# The Melnikov–Meshkov depopulation factor

Particles that escape from a potential well drain the energies near the barrier top, and the heat bath refills them. The depopulation factor $A$ is the ratio of the resulting escape rate at weak friction to the rate that an undisturbed thermal population would give. We derive $A$ as a function of one parameter, the mean energy lost in a round trip through the well. At each prompt marked **Predict**, work out an answer before reading on.

## 1. Premises

A particle of mass $M$ moves along a coordinate $q$ with velocity $v$ and energy $E=Mv^2/2+V(q)$.

**Premise 1 (dynamics).** The motion is classical and obeys the Langevin equation

$$M\dot v=-V'(q)-M\gamma v+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2M\gamma k_BT\,\delta_D(t-t'). \tag{1}$$

Here $\gamma$ is the friction rate, $T$ the bath temperature, $\xi$ a Gaussian force of zero mean and $\delta_D$ the Dirac function.

**Premise 2 (potential).** The barrier has a parabolic top at $q=0$, with $V(0)=0$ and $V''(0)=-M\omega_b^2$. To its left lies one well of depth $E_b$ and angular frequency $\omega_0$, closed on the far side by a wall that rises above the barrier. A particle that leaves to the right is removed.

**Premise 3 (high barrier).** We take $E_b\gg k_BT$. The distribution is treated as stationary, normalised to one particle in the well, and thermal at energies far below the top.

**Premise 4 (weak friction).** We take $\gamma\ll\omega_b$, and the energy change in a round trip is small compared with $E_b$. For energies near the top, this change is evaluated along the undamped orbit with $E=0$. A particle that returns to the barrier with $E>0$ escapes, and one with $E<0$ starts another trip.

Premise 4 compares the energy change with $E_b$ and leaves its ratio to $k_BT$ free. We measure energy from the barrier top in thermal units, $\varepsilon=E/k_BT$.

## 2. The energy change in one round trip

> **Predict.** Friction removes energy, and noise spreads it. Can the mean loss and the variance be chosen independently?

Multiplying (1) by $v$ gives $\dot E=-M\gamma v^2+v\xi$. Let $v_0(t)$ be the velocity on the undamped orbit that leaves the top, turns at the point $q_1<0$ where $V(q_1)=0$, and comes back. By Premise 4 the energy change is

$$\Delta E=-\gamma\int Mv_0^2\,dt+\int v_0\,\xi\,dt .$$

Since $v_0\,dt=dq$, the first integral is the action of the orbit,

$$S=\int Mv_0^2\,dt=2\int_{q_1}^{0}\sqrt{-2MV(q)}\,dq . \tag{2}$$

The second integral is linear in $\xi$, so it is Gaussian with zero mean. By (1) its variance is

$$2M\gamma k_BT\int v_0^2\,dt=2\gamma k_BT\,S .$$

Define the reduced energy loss

$$\delta=\frac{\gamma S}{k_BT}. \tag{3}$$

The step $u=\Delta E/k_BT$ then has mean $-\delta$ and variance $2\delta$, so one parameter fixes both. Its probability density is

$$g(u)=\frac{1}{\sqrt{4\pi\delta}}\exp\left[-\frac{(u+\delta)^2}{4\delta}\right]. \tag{4}$$

Expanding the square shows that $g(u)=e^{-u}g(-u)$, or

$$g(\varepsilon-\varepsilon')\,e^{-\varepsilon'}=g(\varepsilon'-\varepsilon)\,e^{-\varepsilon}. \tag{5}$$

This is detailed balance: in a Boltzmann distribution, steps from $\varepsilon'$ to $\varepsilon$ are as frequent as the reverse steps. Successive trips sample white noise at different times, so their steps are independent.

## 3. The stationary equation

Let $f(\varepsilon)\,d\varepsilon$ be the number of arrivals at the barrier per unit time with energy in $d\varepsilon$. For $\varepsilon<0$, an arrival means reaching the turning point next to the barrier. The escape rate is

$$\Gamma=\int_0^\infty f(\varepsilon)\,d\varepsilon .$$

First find $f$ in equilibrium. With momentum $p=Mv$, the phase-space density is $e^{-E/k_BT}/Z$. By Premise 3 the normalisation is a Gaussian integral around the bottom of the well, $Z=(2\pi k_BT/\omega_0)\,e^{E_b/k_BT}$. Along an orbit the area element is $dq\,dp=dE\,dt$, so the number passing a given point of the orbit per unit time is $e^{-E/k_BT}dE/Z$. Hence

$$f_{\rm eq}(\varepsilon)=\Gamma_{\rm TST}\,e^{-\varepsilon},\qquad \Gamma_{\rm TST}=\frac{\omega_0}{2\pi}\,e^{-E_b/k_BT}. \tag{6}$$

The integral of $f_{\rm eq}$ over $\varepsilon>0$ is $\Gamma_{\rm TST}$, the rate of transition-state theory. Writing $f=\Gamma_{\rm TST}\,\varphi$, we have

$$A=\frac{\Gamma}{\Gamma_{\rm TST}}=\int_0^\infty\varphi(\varepsilon)\,d\varepsilon . \tag{7}$$

> **Predict.** Each arrival is the outcome of a trip that began at the barrier with some energy $\varepsilon'$. Over which $\varepsilon'$ must we integrate, and does $e^{-\varepsilon}$ solve the resulting equation?

Particles with $\varepsilon'>0$ have escaped, so the trips begin at $\varepsilon'<0$. Stationarity requires, for every real $\varepsilon$,

$$\varphi(\varepsilon)=\int_{-\infty}^{0}g(\varepsilon-\varepsilon')\,\varphi(\varepsilon')\,d\varepsilon' . \tag{8}$$

If the integral ran over the whole line, (5) would make $e^{-\varepsilon}$ a solution. The missing half of the range removes a positive contribution, so $e^{-\varepsilon}$ does not solve (8). This deficit is the depopulation.

To set the boundary condition, consider energies far below the top, where the upper limit lies many step widths away and can be sent to infinity. A trial function $e^{-s\varepsilon}$ then solves the equation if

$$\int_{-\infty}^\infty g(u)\,e^{su}\,du=e^{\delta s(s-1)}=1 .$$

The real roots are $s=1$, the thermal distribution, and $s=0$, a constant. A constant distribution drifts by $-\delta$ per trip and thus carries a steady current along the energy axis. We admit it, and give the thermal part the amplitude required by Premise 3:

$$\varphi(\varepsilon)-e^{-\varepsilon}\ \text{ stays bounded as }\varepsilon\to-\infty . \tag{9}$$

## 4. Fourier transformation

> **Predict.** The kernel (4) is not even in $u$. Which exponential factor, taken out of $\varphi$, makes it even?

Equation (5) suggests half the Boltzmann exponent. Put $\varphi=e^{-\varepsilon/2}\psi$. Then (8) becomes

$$\psi(\varepsilon)=\int_{-\infty}^0K(\varepsilon-\varepsilon')\,\psi(\varepsilon')\,d\varepsilon',\qquad K(u)=e^{u/2}g(u)=\frac{e^{-\delta/4-u^2/4\delta}}{\sqrt{4\pi\delta}} . \tag{10}$$

Completing the square gives the transform of the kernel,

$$\int_{-\infty}^\infty K(u)\,e^{i\lambda u}\,du=e^{-\delta(\lambda^2+1/4)} .$$

Because (10) treats the two signs of the energy differently, we introduce two one-sided transforms:

$$\Psi_+(\lambda)=\int_0^\infty\psi\,e^{i\lambda\varepsilon}\,d\varepsilon,\qquad \Psi_-(\lambda)=\int_{-\infty}^0\psi\,e^{i\lambda\varepsilon}\,d\varepsilon .$$

At $\lambda=i/2$ the exponential is $e^{-\varepsilon/2}$, so (7) reads

$$A=\Psi_+(i/2). \tag{11}$$

We need three properties of these transforms.

**Analyticity of $\Psi_+$.** By (9), $\varphi$ is bounded by a multiple of $e^{-\varepsilon}$ at negative energies. Inserting this bound in (8) shows that $\varphi$ has a Gaussian tail as $\varepsilon\to+\infty$. Therefore $\Psi_+$ is analytic in the whole plane.

**The pole of $\Psi_-$.** By (9), $\psi=e^{-\varepsilon/2}+O(e^{\varepsilon/2})$ as $\varepsilon\to-\infty$. The integral for $\Psi_-$ converges for $\operatorname{Im}\lambda<-1/2$, and integrating the first term gives

$$\Psi_-(\lambda)=\frac{-i}{\lambda+i/2}+R(\lambda). \tag{12}$$

The remainder $R$ is the transform of the $O(e^{\varepsilon/2})$ part and is analytic for $\operatorname{Im}\lambda<1/2$. Thus (12) continues $\Psi_-$ to that half-plane, with one pole whose residue encodes the thermal population.

**Decay.** Differentiating (8) puts the derivative on the Gaussian kernel, so the derivatives of $\psi$ and of $\psi-e^{-\varepsilon/2}$ have tails of the same kind as these functions. One integration by parts then gives $\Psi_+=O(1/|\lambda|)$ for $\operatorname{Im}\lambda\ge0$ and $\Psi_-=O(1/|\lambda|)$ for $\operatorname{Im}\lambda\le0$.

Now transform (10) for $\operatorname{Im}\lambda<-1/2$. The left side gives $\Psi_++\Psi_-$. By the convolution theorem, the right side gives $e^{-\delta(\lambda^2+1/4)}\Psi_-$. Hence

$$\Psi_+(\lambda)=-G(\lambda)\,\Psi_-(\lambda),\qquad G(\lambda)=1-e^{-\delta(\lambda^2+1/4)} . \tag{13}$$

By analytic continuation, (13) also holds in the strip $|\operatorname{Im}\lambda|<1/2$.

## 5. The Wiener–Hopf solution

> **Predict.** Equation (13) is one equation for two unknown functions. How could their different domains of analyticity supply the missing information?

We arrange the equation so that one side is analytic in an upper half-plane and the other in an overlapping lower half-plane. For this, $G$ has to be split into two factors.

Write $\lambda=x+iy$. In the strip,

$$\operatorname{Re}\left(\lambda^2+\tfrac14\right)=x^2-y^2+\tfrac14>0 ,$$

so the exponential in $G$ has modulus below one. The principal logarithm $\ln G$ is therefore analytic in the strip, and it decays like a Gaussian as $|x|\to\infty$. Apply Cauchy's formula to a long rectangle around $\lambda$. The short sides contribute nothing in the limit, leaving $\ln G=\ln G_++\ln G_-$ with

$$\ln G_\pm(\lambda)=\pm\frac{1}{2\pi i}\int\frac{\ln G(z)}{z-\lambda}\,dz . \tag{14}$$

Each path is a horizontal line in the strip, run from left to right. It passes below $\lambda$ for $G_+$ and above $\lambda$ for $G_-$.

These integrals define $G_+$ as an analytic function for $\operatorname{Im}\lambda>-1/2$, and $G_-$ for $\operatorname{Im}\lambda<1/2$. Being exponentials, the factors have no zeros there. The integrals vanish as $|\lambda|\to\infty$ in the closed upper and lower half-planes respectively, so each factor tends to one.

Insert $G=G_+G_-$ in (13), divide by $G_+$, and multiply by $\lambda+i/2$ to cancel the pole in (12):

$$\left(\lambda+\tfrac i2\right)\frac{\Psi_+(\lambda)}{G_+(\lambda)}=-\left(\lambda+\tfrac i2\right)G_-(\lambda)\,\Psi_-(\lambda). \tag{15}$$

> **Predict.** What kind of function can equal both sides of (15)? Which two values of $\lambda$ will then give $A$?

The left side is analytic for $\operatorname{Im}\lambda>-1/2$ and the right side for $\operatorname{Im}\lambda<1/2$. They agree in the strip, so together they define an entire function. The decay of $\Psi_\pm$ makes this function bounded, and by Liouville's theorem it is a constant $C$.

At $\lambda=-i/2$, equation (12) gives $(\lambda+i/2)\Psi_-\to-i$. The right side of (15) then yields

$$C=i\,G_-(-i/2).$$

At $\lambda=i/2$, the left side of (15) and equation (11) yield $C=iA/G_+(i/2)$. Equating the two expressions,

$$A=G_+(i/2)\,G_-(-i/2).$$

For both factors the path in (14) can be the real axis. We use

$$\frac{1}{x\mp i/2}=\frac{x\pm i/2}{x^2+1/4}.$$

The term proportional to $x$ integrates to zero because $G$ is even, so

$$\ln G_+(i/2)=\ln G_-(-i/2)=\frac1{4\pi}\int_{-\infty}^\infty\frac{\ln G(x)}{x^2+1/4}\,dx .$$

Adding the two logarithms and folding the range onto $x>0$ gives the **Melnikov–Meshkov depopulation factor**:

$$\boxed{\ \ln A(\delta)=\frac1\pi\int_0^\infty\frac{\ln\left[1-e^{-\delta(x^2+1/4)}\right]}{x^2+1/4}\,dx\ } \tag{16}$$

It holds under Premises 1 to 4. The integrand is negative, so $0<A<1$.

The solution also gives the population at the barrier energy. Integration by parts shows that $\Psi_+\simeq i\psi(0)/\lambda$ at large real $\lambda$, so the left side of (15) gives $C=i\psi(0)$. Since $G_-(-i/2)=\sqrt A$ and $\varphi(0)=\psi(0)$,

$$\varphi(0)=\sqrt A . \tag{17}$$

## 6. A series form

> **Predict.** Expand the logarithm in (16) in powers of the exponential. Which operation removes the denominator from each term?

With $\ln(1-w)=-\sum_{n\ge1}w^n/n$, all terms have the same sign, so sum and integral may be exchanged:

$$\ln A=-\sum_{n=1}^\infty\frac{J(n\delta)}{n},\qquad J(s)=\frac1\pi\int_0^\infty\frac{e^{-s(x^2+1/4)}}{x^2+1/4}\,dx .$$

Differentiation with respect to $s$ cancels the denominator and leaves a Gaussian integral:

$$J'(s)=-\frac{e^{-s/4}}{2\sqrt{\pi s}} .$$

Integrate this from $s$ to infinity, where $J$ vanishes, and substitute $s'=4t^2$ for the integration variable $s'$:

$$J(s)=\frac{2}{\sqrt\pi}\int_{\sqrt s/2}^\infty e^{-t^2}dt=\operatorname{erfc}\frac{\sqrt s}{2}.$$

Therefore

$$\ln A=-\sum_{n=1}^\infty\frac1n\operatorname{erfc}\frac{\sqrt{n\delta}}{2}. \tag{18}$$

The differentiated series converges uniformly for $\delta$ bounded away from zero, which justifies

$$\frac{d\ln A}{d\delta}=\frac{1}{2\sqrt{\pi\delta}}\sum_{n=1}^\infty\frac{e^{-n\delta/4}}{\sqrt n}. \tag{19}$$

Every term is positive, so $A$ increases monotonically with $\delta$.

## 7. The two limits

### Small energy loss

> **Predict.** For $\delta\ll1$, a particle overshoots the barrier by about one step width, of order $\sqrt\delta$. Combine this with (7) and (17). Which power of $\delta$ does $A$ follow?

The integral (7) has height $\sqrt A$ and width of order $\sqrt\delta$. Thus $A\sim\sqrt{A\delta}$, which suggests $A\sim\delta$.

To obtain the coefficient and the next term, use the expansion of the polylogarithm for $\mu\to0^+$,

$$\sum_{n=1}^\infty\frac{e^{-n\mu}}{\sqrt n}=\sqrt{\frac\pi\mu}+\zeta\left(\tfrac12\right)+O(\mu),$$

where $\zeta$ is the Riemann zeta function. With $\mu=\delta/4$, equation (19) becomes

$$\frac{d\ln A}{d\delta}=\frac1\delta+\frac{\zeta(1/2)}{2\sqrt{\pi\delta}}+O(\delta^{1/2}).$$

Integration gives

$$\ln A=\ln\delta+c+\zeta\left(\tfrac12\right)\sqrt{\frac\delta\pi}+O(\delta^{3/2}).$$

The constant $c$ follows from (16). Substitute $x=\tfrac12\tan\theta$, so that $dx/(x^2+1/4)=2\,d\theta$, and abbreviate $w=\delta/(4\cos^2\theta)$. Splitting the logarithm gives

$$\ln A=\frac2\pi\int_0^{\pi/2}\left[\ln\delta-2\ln(2\cos\theta)+\ln\frac{1-e^{-w}}{w}\right]d\theta .$$

The first term contributes $\ln\delta$. The second contributes zero, because $\int_0^{\pi/2}\ln\cos\theta\,d\theta=-(\pi/2)\ln2$. The third tends to zero with $\delta$ at each $\theta<\pi/2$. Its magnitude is at most $\ln(1+w)$, which is integrable and decreases with $\delta$, so its integral vanishes by dominated convergence. Hence $c=0$, and exponentiating gives

$$A=\delta+\frac{\zeta(1/2)}{\sqrt\pi}\,\delta^{3/2}+O(\delta^2). \tag{20}$$

The coefficient $\zeta(1/2)/\sqrt\pi$ equals −0.824. The leading term gives $\Gamma=(\gamma S/k_BT)\,\Gamma_{\rm TST}$, which is Kramers' energy-diffusion rate, proportional to the friction.

### Large energy loss

> **Predict.** Which terms of (18) matter for $\delta\gg1$, and how fast does $A$ approach one?

Since $\operatorname{erfc}z\le e^{-z^2}$ for $z\ge0$, the terms with $n\ge2$ sum to $O(e^{-\delta/2})$. Exponentiating therefore gives $A=1-\operatorname{erfc}(\sqrt\delta/2)+O(e^{-\delta/2})$. The large-argument expansion $\operatorname{erfc}z=e^{-z^2}[1+O(z^{-2})]/(z\sqrt\pi)$ then yields

$$A=1-\frac{2\,e^{-\delta/4}}{\sqrt{\pi\delta}}\left[1+O(1/\delta)\right]. \tag{21}$$

By (17), the population at the barrier energy returns to its thermal value in the same limit.

## 8. The turnover

> **Predict.** The factor $A$ rises monotonically with friction. What must be added to obtain a maximum in the rate?

Premise 4 lets every arrival with positive energy escape, so it omits recrossing caused by friction and noise at the top. Kramers' result for a high parabolic barrier, with dynamics (1) and a thermal population on the well side, accounts for this recrossing: $\Gamma=\kappa\,\Gamma_{\rm TST}$, where

$$\kappa=\sqrt{1+\frac{\gamma^2}{4\omega_b^2}}-\frac{\gamma}{2\omega_b}. \tag{22}$$

Write (3) as $\delta=B\gamma/\omega_b$, with $B=\omega_bS/k_BT$. For a potential of fixed shape, $B$ is proportional to $E_b/k_BT$. A high barrier thus opens a range $1/B\ll\gamma/\omega_b\ll1$ in which both $A$ and $\kappa$ are close to one. We join the two results through this range.

**Premise 5 (interpolation).** At general friction the rate is taken to be

$$\Gamma=\kappa\,A(\delta)\,\Gamma_{\rm TST}. \tag{23}$$

This reduces to $A\,\Gamma_{\rm TST}$ for $\gamma\ll\omega_b$ and to $\kappa\,\Gamma_{\rm TST}$ for $\delta\gg1$.

Equation (22) is equivalent to $\ln\kappa=-\operatorname{arsinh}(\delta/2B)$, whose derivative with respect to $\delta$ is $-1/\sqrt{4B^2+\delta^2}$. Together with (19), this places the maximum of (23) at the root $\delta_*$ of

$$\frac{1}{2\sqrt{\pi\delta}}\sum_{n=1}^\infty\frac{e^{-n\delta/4}}{\sqrt n}=\frac1{\sqrt{4B^2+\delta^2}} . \tag{24}$$

## 9. Illustration: a levitated silica sphere

We model a levitated silica sphere by an assumed radius $r$ = 50 nm and an assumed density $\rho$ = 2000 kg/m³, which give $M$ = 1.05 × 10⁻¹⁸ kg. The sphere moves along one axis, and the surrounding gas supplies all friction and noise. The numbers below are results of this model.

**The trap.** We assume the cubic potential

$$V(q)=-M\omega^2\left(\frac{q^2}{2}+\frac{q^3}{3a}\right).$$

Its minimum lies at $q=-a$, and differentiation gives $\omega_0=\omega_b=\omega$. The depth is $E_b=M\omega^2a^2/6$, and the turning point is $q_1=-3a/2$. Substituting $q=-3as/2$ in (2),

$$S=\frac92M\omega a^2\int_0^1s\sqrt{1-s}\,ds=\frac65M\omega a^2=\frac{36E_b}{5\omega}.$$

Take $T$ = 300 K, an assumed frequency $\omega/2\pi$ = 50 kHz and an assumed depth $E_b/k_BT$ = 12. Then $a$ = 1700 nm, $B$ = 86.4 and $\Gamma_{\rm TST}$ = 0.307 s⁻¹.

**The gas.** The molecules have mass $m$ = 28 amu and mean speed $\bar v=\sqrt{8k_BT/\pi m}$ = 476 m/s. We assume that they reflect specularly from the sphere. Epstein's drag law applies when the mean free path is large compared with $r$ and the sphere is slow compared with $\bar v$. At pressure $P$ it gives

$$M\gamma=\frac{4\pi}{3}r^2\,\frac{P}{k_BT}\,m\bar v,\qquad\text{so}\qquad \gamma=\frac{8P}{\pi\rho r\bar v}.$$

With an assumed hard-sphere molecular diameter $d$ = 0.4 nm, the mean free path $k_BT/(\sqrt2\,\pi d^2P)$ is 11.7 times $r$ at the highest pressure used below. The peak speed on the barrier orbit is $\sqrt{2E_b/M}$ = 0.308 m/s, less than a hundredth of $\bar v$.

The friction per unit pressure is $\gamma/P$ = 53.5 s⁻¹ Pa⁻¹. By (3), $\delta$ is proportional to $P$ and reaches one at 68.0 Pa.

> **Predict.** Will the rate peak near $\delta=1$, near $\gamma=\omega$, or between the two?

Equations (16) and (18) give $A$, equation (22) gives $\kappa$, and (23) gives the rate.

| $P$ (Pa) | $\delta$ | $A$ | $\kappa$ | $\Gamma$ (s⁻¹) |
|---|---|---|---|---|
| 1 | 0.0147 | 0.0133 | 1.000 | 0.00409 |
| 10 | 0.147 | 0.107 | 0.999 | 0.0329 |
| 100 | 1.47 | 0.551 | 0.992 | 0.168 |
| 300 | 4.41 | 0.852 | 0.975 | 0.255 |
| 1000 | 14.7 | 0.993 | 0.919 | 0.280 |
| 3000 | 44.1 | 1.00 | 0.777 | 0.239 |
| 10000 | 147 | 1 | 0.462 | 0.142 |

In the first row, the energy-diffusion value $A=\delta$ exceeds the full result by 11 percent, while the two terms of (20) give 0.0132. In the last two rows, $A$ differs from one by less than a thousandth, and the fall of the rate comes from $\kappa$.

The root of (24) is $\delta_*$ = 11.0, or $\gamma/\omega$ = 0.127, so the peak lies between $\delta=1$ and $\gamma=\omega$. There the ratio $\delta_*k_BT/E_b$ is 0.91, outside the range of Premise 4, so the position of the peak rests on the interpolation of Premise 5. The model sphere escapes fastest at a pressure of 745 Pa, with a rate of 0.283 s⁻¹, which is 0.92 of the transition-state rate.

The maximum of the rate is broad, and it lies where $A$ has almost reached one while $\kappa$ has only begun to fall. The figure shows $\Gamma/\Gamma_{\rm TST}=\kappa A$ and its two factors against pressure for the model sphere, at $T$ = 300 K and $E_b/k_BT$ = 12. The rate follows $A$ at low pressure, where depopulation limits the escape, and $\kappa$ at high pressure, where recrossing does.

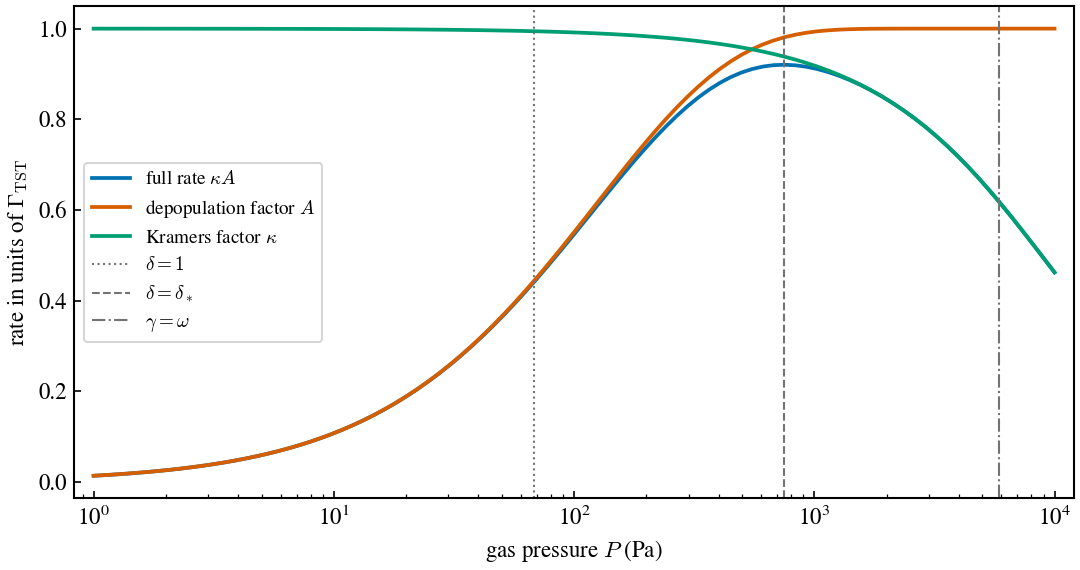

